# Does absorption move the effective reflection depth of a ten-bilayer Mo/Si mirror?

**Question.** At the band centre, a lossless multilayer of thickness $L$ and coupling $\kappa$ has the same phase slope as a plane mirror at depth

$$z_\text{eff}=\frac{\tanh\kappa L}{2\kappa}.$$

For a thick quarter-wave stack this tends to $\lambda/(4|n_A-n_B|)$. For a thin one it tends to $L/2$, and that is the value I have been using for a stack of ten Mo/Si bilayers. But what if the layers absorb? Where does "lossless" enter the derivation, and by how many nanometres does the depth change when I drop it?

---

**Answer.** Absorption makes the effective depth smaller. If the amplitude of a wave decays as $e^{-gz}$ in the stack, the thin limit becomes

$$z_\text{eff}=\frac L2-\frac{gL^2}{6}+\dots$$

For a model stack of your kind, with the assumed optical constants listed below, the correction is 1.53 nm out of 35.16 nm. The same constants give $\kappa L=$ 0.833, which is not small. With the coupling kept in full, the lossless depth is 28.78 nm and the first-order loss correction is 0.78 nm. Here is the derivation.

## Conventions and premises

Take normal incidence, time dependence $e^{-i\omega t}$, and $z$ increasing into the stack. The two layers of a period $\Lambda$ have equal thickness and indices $n_A+i\beta_A$ and $n_B+i\beta_B$, with $n_A>n_B$. Write $\bar n$ and $\bar\beta$ for the mean values, $k_0=\omega/c$, $\bar k=\bar nk_0$ and $G=2\pi/\Lambda$. The band centre is at $\bar k=G/2$, so $\Lambda=\lambda/(2\bar n)$ with $\lambda$ the vacuum wavelength there. Each layer then has the thickness $\Lambda/2=\lambda/(4\bar n)$, a quarter of the wavelength in the mean medium.

Write the field as

$$E=A(z)e^{iGz/2}+B(z)e^{-iGz/2}.$$

Keep the resonant terms of the wave equation, drop the second derivatives of $A$ and $B$, and work to first order in contrast and absorption. This gives

$$A'=i\sigma A+i\kappa B,\qquad B'=-i\kappa A-i\sigma B,$$

$$\sigma=\delta+ig,\qquad \delta=\bar k-\frac G2,\qquad g=\frac{2\pi\bar\beta}{\lambda}.$$

The first harmonic of the square index profile has amplitude $2(n_A-n_B)/\pi$. The coupling is half of $k_0$ times this amplitude:

$$\kappa=\frac{2(n_A-n_B)}{\lambda}.$$

Until the section on unequal absorption, $\beta_A=\beta_B$, so $\kappa$ is real. I hold $\kappa$ and $g$ fixed while differentiating with respect to $\delta$, and I include no separate reflection from the two end faces. The stack starts in the middle of an $A$ layer; another starting point multiplies $r$ by a constant phase factor, which has no slope.

A plane mirror at depth $z$ in the mean medium returns the phase $2\bar kz$ plus a constant. Its slope with respect to $\delta$ is $2z$, so the effective depth is defined by

$$z_\text{eff}=\frac12\left.\frac{d\arg r}{d\delta}\right|_{\delta=0}.$$

## Where "lossless" enters

No wave comes in from behind, so $B(L)=0$. The equations then give $B\propto\sinh S(L-z)$ with $S^2=\kappa^2-\sigma^2$, and

$$r=\frac{B(0)}{A(0)}=\frac{i\kappa}{C(\sigma)-i\sigma},\qquad C(\sigma)=S\coth SL.$$

Without loss, $\sigma=\delta$ is real. Near the band centre $C$ is real too, so

$$\arg r=\frac\pi2+\arctan\frac{\delta}{C(\delta)}.$$

Since $C$ is even in $\delta$, its derivative vanishes at the centre. The slope is therefore $1/C(0)=\tanh(\kappa L)/\kappa$, and half of it is your formula.

This is the step that uses the assumption. With loss, the band centre is no longer the point $\sigma=0$ but $\sigma=ig$. There $C'(\sigma)$ does not vanish, and the denominator $C-i\sigma$ has changed as well.

## The first correction

Because $r$ is an analytic function of $\sigma$ near zero, differentiating with respect to $\delta$ is the same as differentiating with respect to $\sigma$:

$$\frac{d\ln r}{d\sigma}=\frac{i-C'(\sigma)}{C(\sigma)-i\sigma}.$$

Let $x=\kappa L$. Inserting $S=\kappa-\sigma^2/(2\kappa)+\dots$ into $C$ gives

$$C=\kappa\coth x-c_2\sigma^2+\dots,\qquad c_2=\frac1{2\kappa}\left(\coth x-\frac{x}{\sinh^2x}\right).$$

To first order in $\sigma$, the logarithmic derivative is

$$\frac{d\ln r}{d\sigma}=\frac{i\tanh x}{\kappa}+\sigma\left(\frac{2c_2\tanh x}{\kappa}-\frac{\tanh^2x}{\kappa^2}\right).$$

The bracket simplifies to

$$-\frac{x\coth x-1}{\kappa^2\cosh^2x}.$$

Now set $\sigma=ig$, take the imaginary part and halve it:

$$\boxed{z_\text{eff}=\frac{\tanh\kappa L}{2\kappa}-g\,\frac{\kappa L\coth\kappa L-1}{2\kappa^2\cosh^2\kappa L}+O(g^2)}$$

Since $\tanh x<x$ for $x>0$, the numerator $x\coth x-1$ is positive. Weak absorption therefore moves the effective mirror towards the surface at every finite $\kappa L$.

The bracket also has a direct meaning. In the lossless stack $\arg r-\pi/2$ is odd in $\delta$, so its second derivative vanishes at the centre. The bracket is thus the curvature of $\ln|r|$ there. The more sharply the lossless reflectivity peaks, the more a given $g$ changes the phase slope.

## The thin limit as an average depth

For $\kappa L\to0$ the fraction multiplying $g$ tends to $L^2/6$. You can check this without the hyperbolic functions. To first order in $\kappa$, each depth reflects once:

$$r=i\kappa\int_0^Le^{2i\delta z}e^{-2gz}\,dz.$$

Differentiating at $\delta=0$ shows that $z_\text{eff}$ is the mean depth with weight $e^{-2gz}$:

$$z_\text{eff}=\frac{\int_0^Lz\,e^{-2gz}dz}{\int_0^Le^{-2gz}dz}=\frac1{2g}-\frac{L}{e^{2gL}-1}.$$

Without loss all depths count equally and the mean is $L/2$. With loss, the deeper reflections have a longer absorbing path and count less. Expanding in $g$ gives

$$z_\text{eff}=\frac L2-\frac{gL^2}6+O(g^3),$$

so the relative change in the thin limit is $-gL/3$ to first order.

## What if one layer absorbs more than the other?

Then the coupling is complex:

$$\kappa\to\kappa(1+i\eta),\qquad \eta=\frac{\beta_A-\beta_B}{n_A-n_B}.$$

This could have produced another first-order correction, but it does not. At $\sigma=ig$ the quantity $-i\,d\ln r/d\sigma$ is real for real $\kappa$, and it is analytic in $\kappa$. Its first-order change under an imaginary change of $\kappa$ is therefore imaginary, whereas $z_\text{eff}$ uses its real part. The complex prefactor $i\kappa$ in $r$ adds a constant phase and no slope.

So the mean absorption $\bar\beta$ sets the first correction. The difference between the layers enters at order $\eta^2$.

## Numbers for ten bilayers

Take $\lambda=$ 13.5 nm and a model stack of the Mo/Si kind. Its optical constants are assumed, so the results belong to this model:

- Si-type layer $A$: assumed $n_A=$ 1.00, $\beta_A=$ 0.002
- Mo-type layer $B$: assumed $n_B=$ 0.92, $\beta_B=$ 0.006

The period is 7.03 nm and the total thickness is $L=$ 70.3 nm. The absorption parameter is $gL=$ 0.131.

| Treatment of the coupling | Lossless depth (nm) | First loss correction (nm) | Corrected depth (nm) |
|---|---:|---:|---:|
| Thin limit, $\kappa L\to0$ | 35.16 | −1.53 | 33.62 |
| Assumed contrast, $\kappa L=$ 0.833 | 28.78 | −0.78 | 28.00 |

Relative to the lossless depth in the same row, the correction is 4.4% in the thin limit and 2.7% at the assumed contrast.

To check the truncation in the second row, evaluate the derivative of $\ln r$ at $\sigma=ig$ without expanding in $g$. This gives 27.96 nm. Including the unequal absorption of the two layers through the complex $\kappa$ gives 27.96 nm.

For this model, then, replacing $L/2$ by the lossless $\tanh$ formula changes the depth by 6.37 nm, which is more than the loss correction in either row. Start from $\tanh(\kappa L)/(2\kappa)$ and apply the boxed loss term to that.

## Why the thick limit behaves differently

The first-order term vanishes as $\kappa L\to\infty$, because $\cosh^2\kappa L$ outgrows $\kappa L$. For a semi-infinite stack with real $\kappa$, $C=S$ and the derivative simplifies to $d\ln r/d\sigma=i/S$. At $\sigma=ig$ this gives

$$z_\text{eff}=\frac1{2\sqrt{\kappa^2+g^2}}=\frac1{2\kappa}-\frac{g^2}{4\kappa^3}+\dots$$

Your thick-stack value $\lambda/(4|n_A-n_B|)$ therefore has no correction linear in the absorption, while the thin-stack value $L/2$ does: $-gL^2/6$.

The first-order loss correction is compared here with the full reduction of the depth, evaluated without expanding in $g$, as the number of bilayers varies; the wavelength and the assumed indices are held fixed, and both layers have the mean absorption $\bar\beta$. At ten bilayers the two differ by only 0.04 nm. In thicker stacks the first-order term passes its maximum and falls towards zero, while the full reduction levels off near the semi-infinite value of 0.51 nm.

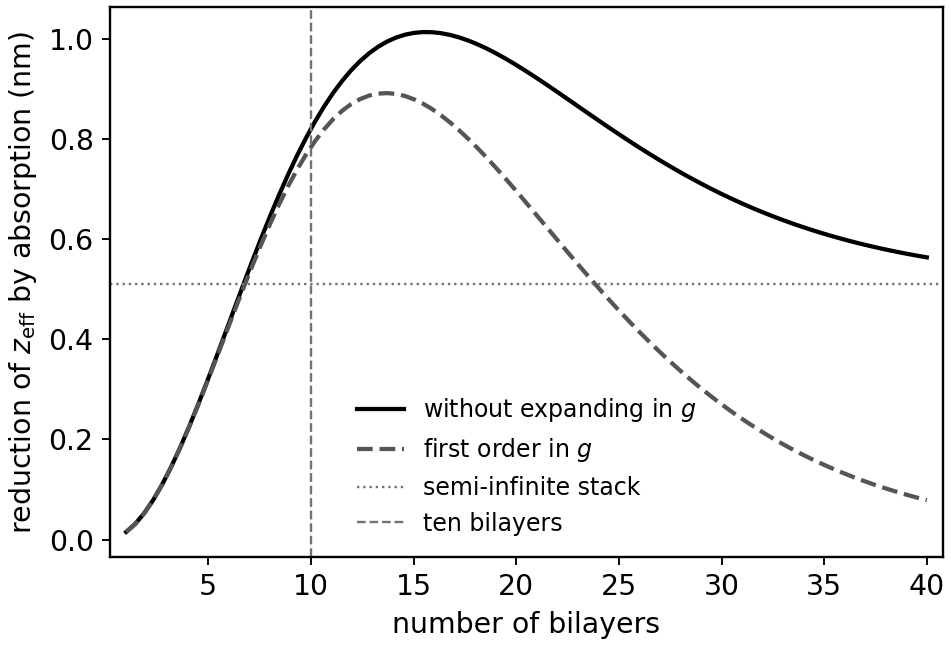

